Dear colleague,

The breakdown voltage of your multichannel drift region depends on the charge left behind when its electron and hole gases have been removed. If the electric flux stays inside a stack of depth h, a net fixed sheet charge Q tilts the lateral field, and the tilt costs voltage. With drift length L, permittivity ε and critical field E_c, the result I derive below is

V_B = E_c L − |Q|L²/(2εh)   for |Q| ≤ εhE_c/L,
V_B = εhE_c²/(2|Q|)   for |Q| ≥ εhE_c/L.

PREMISES AND CONVENTIONS

Let x run from the gate end of the drift region, x = 0, to the drain end, x = L, and let z run through the depth of the stack. The drain is positive. The elementary charge is e > 0, and ε is the absolute permittivity. I use five premises.

(a) The structure is uniform across the device width, and ε is the same throughout the stack.

(b) No flux leaves through the top or bottom of the stack. The bounding planes lie just outside its outermost charge sheets.

(c) Q is the total fixed charge per unit area in the x-y plane, summed over the depth. It includes polarisation sheets of both signs, ionised dopants and trapped charge. It does not vary with x or with bias.

(d) Electrons can enter from the drain end and holes from the gate end. Where complete depletion would reverse the depth-averaged lateral field, these carriers enter and hold that field at zero. Everywhere else the stack is free of mobile carriers, and the boundary between the two parts is sharp.

(e) Breakdown occurs when the largest depth-averaged lateral field reaches E_c, a constant independent of Q, h and L.

Let φ(x) be the electrostatic potential averaged over the depth. I define

F(x) = dφ/dx,   V = φ(L) − φ(0).

F is the magnitude of the averaged lateral field when that field points from drain to gate, which is its direction in the blocking state. V is the full electrostatic potential difference across the region, so any built-in part is included in it.

Premise (c) also tells you how to obtain Q from carrier densities. With no lateral field at zero bias, no flux leaves the stack and its total charge is zero. If the electron gases then have densities n_i and the hole gases p_i, the fixed charge must cancel the mobile charge:

Q = e Σ(n_i − p_i).   (1)

Balance therefore means equal total electron and hole densities. A stack with electron gases and no hole gases has Q equal to e times its entire electron density.

FROM GAUSS'S LAW TO A LINEAR FIELD

Take a box that spans the full depth h, has width w, and extends from x to x + dx. By (b) its top and bottom faces carry no flux, and by (a) its two side faces carry none. The remaining faces are normal to x. The averaged field component along +x is −F, so the flux leaving the box is

εhw[−F(x + dx) + F(x)].

In a depleted part of the stack the enclosed charge is Qw dx. Equating the two and dividing by εhw dx gives

dF/dx = −Q/(εh).   (2)

The vertical fields between the polarisation sheets do not appear in (2), because the box contains the whole depth and no vertical flux crosses its boundary. The way the imbalance is distributed among the channels also drops out. Its sum remains.

For Q > 0 the field falls from gate to drain, so its peak is at the gate end. For Q < 0 it rises from gate to drain, and its peak is at the drain end. Replacing x by L − x turns the second profile into the first with Q replaced by |Q|. The area under the profile is unchanged by this reflection, so both signs give the same voltage. I therefore measure distance u from the end where the field peaks and write F_m for the peak:

F(u) = F_m − |Q|u/(εh).   (3)

SMALL IMBALANCE: THE WHOLE LENGTH IS DEPLETED

The drift region is depleted from end to end if (3) is not negative at u = L, which requires

F_m ≥ |Q|L/(εh).   (4)

The voltage is the integral of the field:

V = ∫₀ᴸ [F_m − |Q|u/(εh)] du
  = F_m L − |Q|L²/(2εh).   (5)

The profile is a trapezium. Its mean height is the peak minus half the total drop, which is the content of (5).

LARGE IMBALANCE: THE FIELD ENDS INSIDE THE REGION

If (4) fails, extending (3) to u = L would make the field negative near the far end. For Q > 0 the averaged potential would then have a maximum inside the drift region, and electrons from the drain would be drawn towards it. For Q < 0 there would be an interior minimum, which would draw holes from the gate end. By premise (d) these carriers hold the averaged field at zero in that part.

No sheet of charge sits at the depletion edge, so F is continuous there. The edge u = W is therefore the point where (3) reaches zero:

W = εhF_m/|Q|.   (6)

Beyond W the field contributes no voltage. What remains is a triangle:

V = ∫₀ᵂ [F_m − |Q|u/(εh)] du
  = F_m W − |Q|W²/(2εh)
  = εhF_m²/|Q| − εhF_m²/(2|Q|)
  = εhF_m²/(2|Q|).   (7)

SETTING THE PEAK FIELD TO ITS CRITICAL VALUE

Before putting F_m = E_c, we need to know that each peak field belongs to one voltage. Differentiating (7) with respect to F_m gives εhF_m/|Q| = W, and differentiating (5) gives L. Both are positive for F_m > 0. At the changeover, F_m = |Q|L/(εh), equations (5) and (7) both give V = |Q|L²/(2εh). The voltage thus rises continuously and steadily with the peak field, and the peak first reaches E_c at a single voltage, V_B.

With F_m = E_c, condition (4) becomes |Q| ≤ Q*, where

Q* = εhE_c/L.   (8)

Equation (5) then gives the first branch of V_B, and equation (7) gives the second. For Q = 0 the field is flat and V_B = E_c L.

It is convenient to compare every case with this balanced value. Define

β = |Q|/Q* = |Q|L/(εhE_c),   v = V_B/(E_c L).

Division of the two branches by E_c L gives

v = 1 − β/2   for β ≤ 1,
v = 1/(2β)   for β ≥ 1.   (9)

At β = 1 both expressions equal 1/2 and both have slope −1/2, so the branches join without a kink. The threshold imbalance Q* costs half of the balanced breakdown voltage.

The plot below shows v from (9) against β; in these scaled variables one curve serves every choice of h, L, ε and E_c. The voltage falls along a straight line up to the threshold at β = 1, then passes smoothly into a tail that flattens as the imbalance grows.

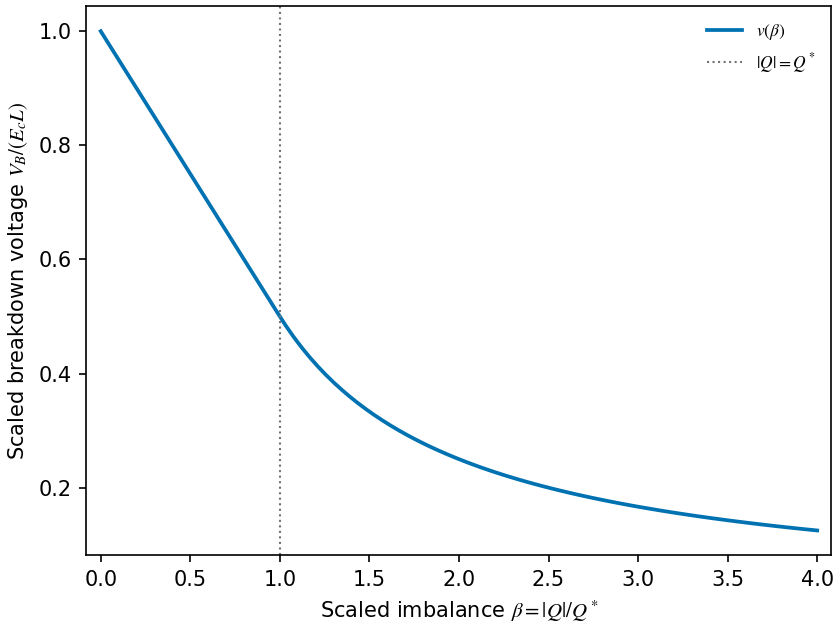

There is a direct consequence for your choice of length. On the first branch, at fixed Q,

dV_B/dL = E_c − |Q|L/(εh),   (10)

which is the field at the low-field end. Added length brings less voltage as that field falls, and the gain reaches zero at L = εhE_c/|Q|. On the second branch V_B does not contain L, so a longer drift region gives no further voltage.

RANDOM ERRORS IN N CHANNELS

Let the stack have N periods of thickness d, so that h = Nd. Each period has one electron gas and one hole gas of nominal density n. I put the error in the electron gases:

n_i = n(1 + δ_i),   p_i = n.

The δ_i are independent Gaussian errors with zero mean and standard deviation s. They differ from channel to channel and from device to device, but are constant along and across each device. Equation (1) becomes

Q = en Σδ_i.   (11)

When the sum is squared and averaged, each of the N diagonal terms gives s². The cross terms vanish, because independent errors with zero mean satisfy ⟨δ_iδ_j⟩ = ⟨δ_i⟩⟨δ_j⟩ = 0 for i ≠ j. Hence

Q_rms = ens√N,   (12)

β_r = Q_rms/Q* = ensL/(εdE_c√N).   (13)

At fixed period, independent errors thus become less harmful as channels are added: the net charge grows as √N, while the depth available to its flux grows as N. An error shared by all channels behaves differently. If every δ_i equals s, then Q = ensN, and N cancels from β.

The average breakdown voltage over many devices requires both branches of (9). A sum of independent Gaussian variables is Gaussian, so β = β_r g, where g is the magnitude of a standard normal variable. Its probability density is √(2/π) exp(−g²/2) for g ≥ 0. The branches meet at g = 1/β_r, and therefore

⟨v⟩ = √(2/π) ∫₀^(1/β_r) exp(−g²/2)(1 − β_r g/2) dg
    + √(2/π) ∫_(1/β_r)^∞ exp(−g²/2)/(2β_r g) dg.   (14)

The constant term in the first integral gives the probability that a device lies on the first branch:

P = erf[1/(√2 β_r)].   (15)

Since v ≥ 1/2 on that branch and v < 1/2 beyond it, P is also the fraction of devices that keep at least half of the balanced breakdown voltage.

For the linear term, use ∫ g exp(−g²/2) dg = −exp(−g²/2). For the last integral, put t = g²/2, so that dg/g = dt/(2t). With y = 1/(2β_r²) and E₁(y) = ∫_y^∞ exp(−t)/t dt, the result is

⟨v⟩ = P − β_r[1 − exp(−y)]/√(2π) + E₁(y)/[2β_r√(2π)].   (16)

YOUR STACK WITH 10 CHANNELS

Take N = 10 and s = 1 percent. The other parameters describe a model gallium nitride stack and are assumed: n = 10¹³ cm⁻² per channel, d = 30 nm, relative permittivity 9, E_c = 2 × 10⁶ V/cm and L = 10000 nm. The voltages below are therefore those of the model.

The stack depth is h = 300 nm, and perfect balance would give V_B = 2000 V. From (8), the threshold imbalance is Q*/e = 2.98 × 10¹¹ cm⁻². From (12), the random errors give Q_rms/e = 3.16 × 10¹¹ cm⁻². Their ratio is β_r = 1.06, which exceeds 1, so a device whose imbalance equals the rms value lies on the second branch. Its depleted length is W = 9440 nm, and

V_B = εhE_c²/(2Q_rms) = 944 V.

That is the voltage of a device at the rms imbalance. The average over devices follows from (16) and is 1240 V. According to (15), 65.5 percent of the devices keep at least half of the balanced value.

If all channels instead share an error of +1 percent, the net charge is larger than Q_rms by √N. Both cases lie on the second branch, where V_B is inversely proportional to |Q|, so the voltage drops by the same factor, to 298 V.

You can also turn the calculation round and ask what charge control the stack needs. Suppose a device at the rms imbalance may lose a fraction f = 10 percent of E_c L. This is a first-branch loss, so β_r = 2f, and (13) gives

s = 2fεdE_c√N/(enL) = 0.189 percent.

For independent errors, this is the charge error per channel that the model stack can tolerate at that loss.